\section*{Mode splitting in a three-tank ring with a rotating capacitance pump}

\subsection*{Problem}

Three identical parallel $LC$ tanks, numbered $k=0,1,2$, are joined end to end in a closed ring, all with the same orientation. Nothing else is connected to the three nodes. In each tank the capacitance is a varactor driven by a pump, and the three pump phases are one third of a cycle apart:
\begin{equation}
C_k(t)=C_0-C_1\cos\theta_k ,\qquad \theta_k=\omega_m t+\frac{2\pi k}{3}.
\label{cap}
\end{equation}
The data of this model ring are:
\begin{itemize}
\item unpumped tank resonance $\omega_0/2\pi = 130$ MHz, with $\omega_0=1/\sqrt{LC_0}$;
\item pump frequency $\omega_m/2\pi = 15$ MHz;
\item tank inductance $L = 100$ nH;
\item peak capacitance swing $C_1 = 2$ pF.
\end{itemize}
I take the tanks as lossless, and the signal as so small that the pump alone sets $C_k(t)$. I want:
\begin{enumerate}
\item[(a)] the peak excursion $D$ of the tank frequencies;
\item[(b)] the splitting of the two counter-rotating modes, and their frequencies;
\item[(c)] the strength of the second tone that the pump adds to each mode;
\item[(d)] the swing $C_1$ that gives a splitting of 4 MHz at the same pump frequency;
\item[(e)] a check of (b) and (d) against the circuit equations without the small-modulation approximation.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) From capacitance swing to frequency excursion.}
The mean capacitance follows from the resonance:
\begin{equation}
C_0=\frac{1}{\omega_0^2L}
=\frac{1}{(2\pi\times 130\,\mathrm{MHz})^2\,(100\,\mathrm{nH})}
=15.0\,\mathrm{pF}.
\end{equation}
I define the frequency of tank $k$ by its momentary capacitance and expand to first order in $C_1/C_0$:
\begin{equation}
\omega_k=\frac{1}{\sqrt{LC_k}}
=\omega_0\left(1-\frac{C_1}{C_0}\cos\theta_k\right)^{-1/2}
\simeq\omega_0+D\cos\theta_k,
\qquad D=\frac{\omega_0C_1}{2C_0}.
\label{exc}
\end{equation}
With the data,
\begin{equation}
\frac{D}{2\pi}=\frac{(130\,\mathrm{MHz})(2\,\mathrm{pF})}{2\,(15.0\,\mathrm{pF})}
=8.67\,\mathrm{MHz}.
\end{equation}

\paragraph{(b) Ring equations.}
I describe each tank by its flux $\phi_k$, so that its voltage is $\dot\phi_k$. The voltages around the closed ring sum to zero. With no constant flux trapped in the loop, this gives
\begin{equation}
\phi_0+\phi_1+\phi_2=0 .
\label{kvl}
\end{equation}
An in-phase mode has three equal fluxes, and (\ref{kvl}) forces these to vanish. The ring connection itself therefore suppresses the in-phase mode.

No current enters at the nodes, so the same current $j(t)$ flows through all three tanks:
\begin{equation}
\frac{d}{dt}\left(C_k\dot\phi_k\right)+\frac{\phi_k}{L}=j(t),\qquad k=0,1,2 .
\label{kcl}
\end{equation}
The capacitance stays inside the derivative because the capacitor charge is $C_k(t)\dot\phi_k$.

Two rotating patterns span the fluxes allowed by (\ref{kvl}):
\begin{equation}
\phi_k=\Phi_+\,e^{2\pi i k/3}+\Phi_-\,e^{-2\pi i k/3}.
\label{rot}
\end{equation}
I use complex solutions with time factor $e^{-i\omega t}$, $\omega>0$, and take the real part at the end, which is allowed because (\ref{kcl}) is linear with real coefficients. The pattern $\Phi_-$ then has the phase $-(\omega t+2\pi k/3)$. Its crests move towards decreasing $k$, as the pump crests in (\ref{cap}) do. So $\Phi_-$ rotates with the pump and $\Phi_+$ against it.

Next I multiply (\ref{kcl}) by $e^{\mp2\pi ik/3}/3$ and sum over $k$. The current $j$ drops out, since the three phase factors sum to zero. For the pump term I need two averages:
\begin{equation}
\frac13\sum_{k=0}^{2}\cos\theta_k=0,\qquad
\frac13\sum_{k=0}^{2}e^{\mp4\pi ik/3}\cos\theta_k=\frac12\,e^{\mp i\omega_mt}.
\label{avg}
\end{equation}
The first says that the pump does not act within one pattern. The second says that it turns each pattern into the other and shifts the frequency by $\omega_m$. Dividing by $C_0$ and using $C_1/C_0=2D/\omega_0$, I get
\begin{equation}
\frac{d}{dt}\left[\dot\Phi_+-\frac{D}{\omega_0}e^{-i\omega_mt}\dot\Phi_-\right]+\omega_0^2\Phi_+=0,
\label{plus}
\end{equation}
\begin{equation}
\frac{d}{dt}\left[\dot\Phi_--\frac{D}{\omega_0}e^{+i\omega_mt}\dot\Phi_+\right]+\omega_0^2\Phi_-=0 .
\label{minus}
\end{equation}

\paragraph{Two tones close the system.}
I try one tone in each pattern:
\begin{equation}
\Phi_-=b\,e^{-i\nu t},\qquad \Phi_+=a\,e^{-i\mu t},\qquad \mu=\nu+\omega_m .
\end{equation}
The pump factor in (\ref{minus}) lowers $\mu$ to $\nu$, and the one in (\ref{plus}) raises $\nu$ to $\mu$. No third tone appears, and what remains is algebra:
\begin{equation}
(\omega_0^2-\nu^2)\,b+\frac{D}{\omega_0}\nu\mu\,a=0,\qquad
(\omega_0^2-\mu^2)\,a+\frac{D}{\omega_0}\nu\mu\,b=0 .
\label{amp}
\end{equation}
A nonzero solution requires
\begin{equation}
(\omega_0^2-\nu^2)(\omega_0^2-\mu^2)=\left(\frac{D}{\omega_0}\right)^2\nu^2\mu^2 .
\label{full}
\end{equation}
For the capacitances (\ref{cap}) this condition involves no approximation, provided that $D$ stands for $\omega_0C_1/2C_0$. It is unchanged when $\nu$ is replaced by $-\mu$ and $\mu$ by $-\nu$. The roots near $-\omega_0$ are thus the complex conjugates of those near $+\omega_0$ and add no new modes.

\paragraph{Small modulation.}
Now I use $D\ll\omega_0$ and $\omega_m\ll\omega_0$. I write $\nu=\omega_0+x$, so that $\mu=\omega_0+x+\omega_m$, and look for roots with $x$ of the order of $D$ and $\omega_m$. To lowest order,
\begin{equation}
\omega_0^2-\nu^2\simeq-2\omega_0x,\qquad
\omega_0^2-\mu^2\simeq-2\omega_0(x+\omega_m),\qquad
\nu\mu\simeq\omega_0^2 ,
\end{equation}
and (\ref{full}) becomes a quadratic equation:
\begin{equation}
x(x+\omega_m)=\frac{D^2}{4},\qquad
x_\pm=\frac{-\omega_m\pm\Omega}{2},\qquad
\Omega=\sqrt{\omega_m^2+D^2}.
\label{quad}
\end{equation}
The first relation in (\ref{amp}) gives the amplitude ratio $a/b=2x/D$. I define
\begin{equation}
\rho=\frac{\Omega-\omega_m}{D}=\frac{D}{\Omega+\omega_m}<1 ,
\label{rho}
\end{equation}
where the inequality follows from $\Omega>D$. The two modes are then:
\begin{itemize}
\item For $x_+$, $a/b=\rho$. The strong tone is in $\Phi_-$, which rotates with the pump, at $\nu=\omega_0+(\Omega-\omega_m)/2$.
\item For $x_-$, $b/a=-\rho$. The strong tone is in $\Phi_+$, which rotates against the pump, at $\mu=\omega_0-(\Omega-\omega_m)/2$.
\end{itemize}
I name each mode by its strong tone and call the distance between the two strong tones the splitting:
\begin{equation}
s=\Omega-\omega_m=\sqrt{\omega_m^2+D^2}-\omega_m .
\label{split}
\end{equation}
The difference $x_+-x_-$ is $\Omega$, not $s$. It compares the strong $\Phi_-$ tone of one mode with the weak $\Phi_-$ tone of the other, and this is where the extra $-\omega_m$ comes from.

Every term in (\ref{split}) is a frequency, so I may divide by $2\pi$ and work in MHz:
\begin{equation}
\frac{s}{2\pi}=\sqrt{(15\,\mathrm{MHz})^2+(8.67\,\mathrm{MHz})^2}-15\,\mathrm{MHz}
=2.33\,\mathrm{MHz}.
\end{equation}
The strong tones lie half of this above and below $\omega_0$. The weak tones lie one pump frequency further out:

\begin{center}
\begin{tabular}{lcc}
Mode & Strong tone (MHz) & Weak tone (MHz)\\
\hline
With the pump & 131.16 & 146.16\\
Against the pump & 128.84 & 113.84
\end{tabular}
\end{center}

\paragraph{(c) The weak tone.}
In both modes the flux amplitude of the weak tone, relative to the strong one, is
\begin{equation}
\rho=\frac{8.67\,\mathrm{MHz}}{17.3\,\mathrm{MHz}+15\,\mathrm{MHz}}=0.268,
\end{equation}
or −11.4 dB. Equations (\ref{rho}) and (\ref{split}) also give $s=\rho D$. At fixed $D$, a slower pump therefore increases the splitting and the relative weak tone by the same factor.

\paragraph{(d) Swing for a chosen splitting.}
I move $\omega_m$ in (\ref{split}) to the left and square:
\begin{equation}
(s+\omega_m)^2=\omega_m^2+D^2
\quad\Longrightarrow\quad
D=\sqrt{s(s+2\omega_m)} .
\end{equation}
For $s/2\pi=4$ MHz,
\begin{equation}
\frac{D}{2\pi}=\sqrt{(4\,\mathrm{MHz})(4\,\mathrm{MHz}+2\times 15\,\mathrm{MHz})}
=11.7\,\mathrm{MHz},
\end{equation}
and (\ref{exc}) turns this into the capacitance swing
\begin{equation}
C_1=\frac{2C_0D}{\omega_0}
=\frac{2\,(15.0\,\mathrm{pF})(11.7\,\mathrm{MHz})}{130\,\mathrm{MHz}}
=2.69\,\mathrm{pF}.
\end{equation}

\paragraph{(e) Check against the full condition.}
I solve (\ref{full}) numerically for the two strong tones, with $D=\omega_0C_1/2C_0$ and no expansion.

For the original swing of 2 pF, they lie at 131.39 MHz and 129.04 MHz. Their distance is 2.35 MHz, which exceeds the value from (\ref{split}) by 0.83\%.

For the swing found in (d), the full condition gives a splitting of 4.05 MHz. This exceeds the requested 4 MHz by 1.2\%.

How do the two strong tones move apart as the swing grows, and how well does the small-modulation result follow them? The plot shows both tones against $C_1$, from (\ref{full}) and from the small-modulation formulas, with the unpumped resonance held at 130 MHz, the pump frequency at 15 MHz and the inductance at 100 nH. The full condition puts both tones higher, by similar amounts, so the distance between them changes much less than their positions.

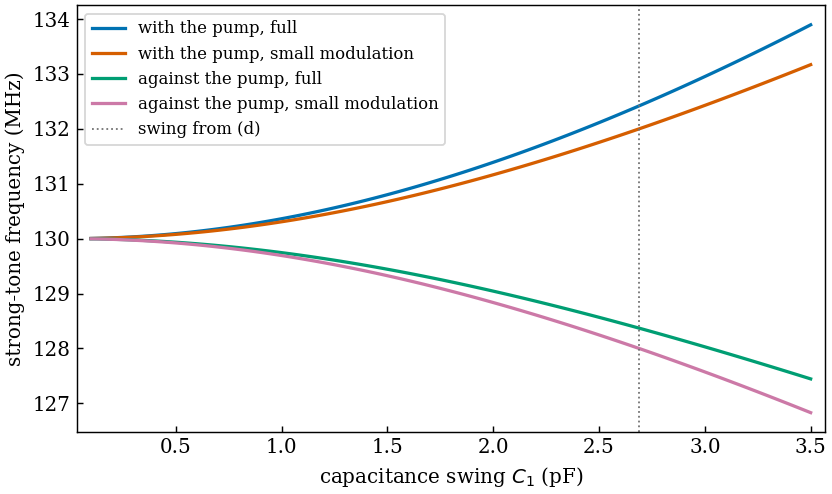

